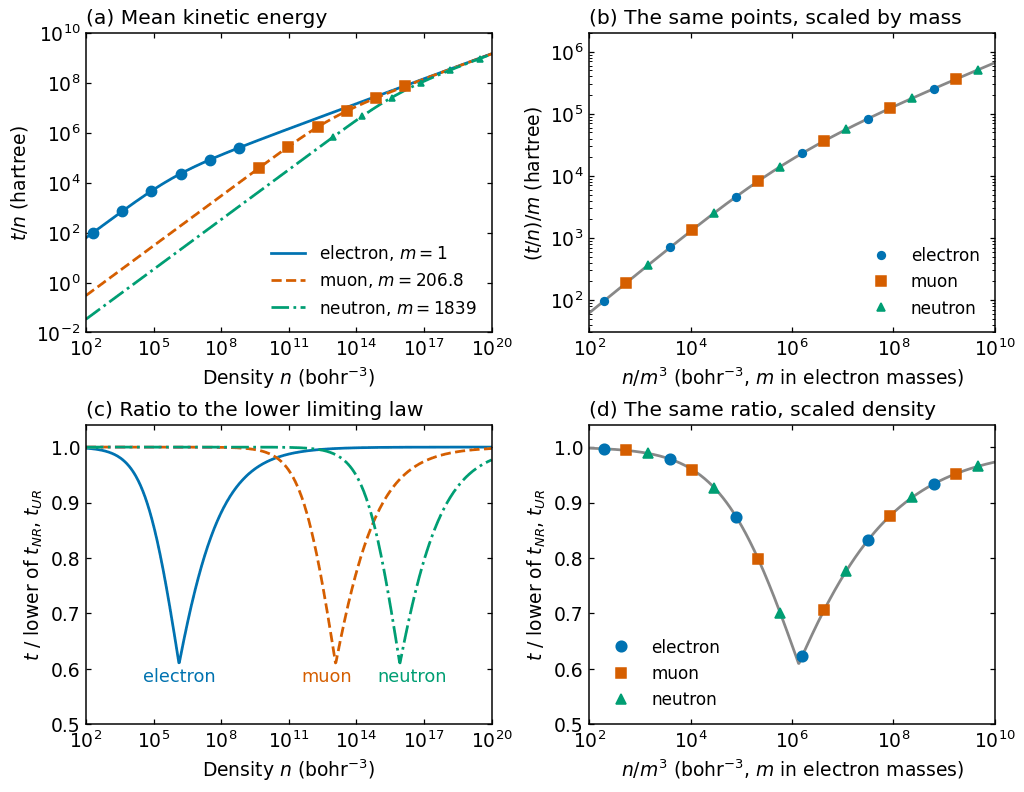

**Prediction: allow only one spin state instead of two.** The curves describe model gases of non-interacting particles at zero temperature. Each allowed momentum holds two particles, one for each spin state, and the gas fills the lowest momenta first. Suppose all particles had to share the same spin state. How much more kinetic energy would each have on average?

With one place per momentum instead of two, the same number of particles needs twice as many momenta. The gas must fill up to the momentum that the two-spin gas reaches at double the density. So the new mean energy at density $n$ is the old one at $2n$, and no new calculation is needed: every curve in panel (a) slides left by a factor of 2, about a third of a decade.

The percentage cost therefore depends on how steeply the energy climbs. Take the grey curve in panel (b), where $m$ is the particle's mass in electron masses. Between $10^2$ and $10^4$ on the horizontal axis it rises from about 60 to about 1300 hartree, a factor of about 22. On logarithmic axes that is a slope of

$$\frac{\log_{10} 22}{2} \approx 0.67.$$

Doubling the density then multiplies the energy by $2^{0.67} \approx 1.6$. One spin state costs slow particles about 60% more energy.

Now read the curve at $10^8$ and $10^{10}$ and repeat the sum. The extra cost should come out at less than half of that, somewhat below 30%.

The reason lies in how energy depends on momentum $p$. Doubling the number of filled momenta raises the highest one by only $2^{1/3}$. Slow particles have energy proportional to $p^2$, so they pay for this factor twice over. Very fast ones have energy nearly proportional to $p$ and pay for it once.

This gives a prediction for different particles at equal density. At $n = 10^{14}$ bohr$^{-3}$ in panel (a), compare the slopes of the blue and green curves. The neutron gas should suffer the larger *percentage* rise, even though its mean energy is lower.

Panel (d) should change in just one way. It divides the true energy by the lower of two simple laws, one for slow and one for very fast particles. If both laws are also recalculated for one spin state, they slide left with the energy. The sharp minimum should then keep its depth and move to half its present density: find it on the axis, halve the value, and you have the new turning point, for all three particles at once.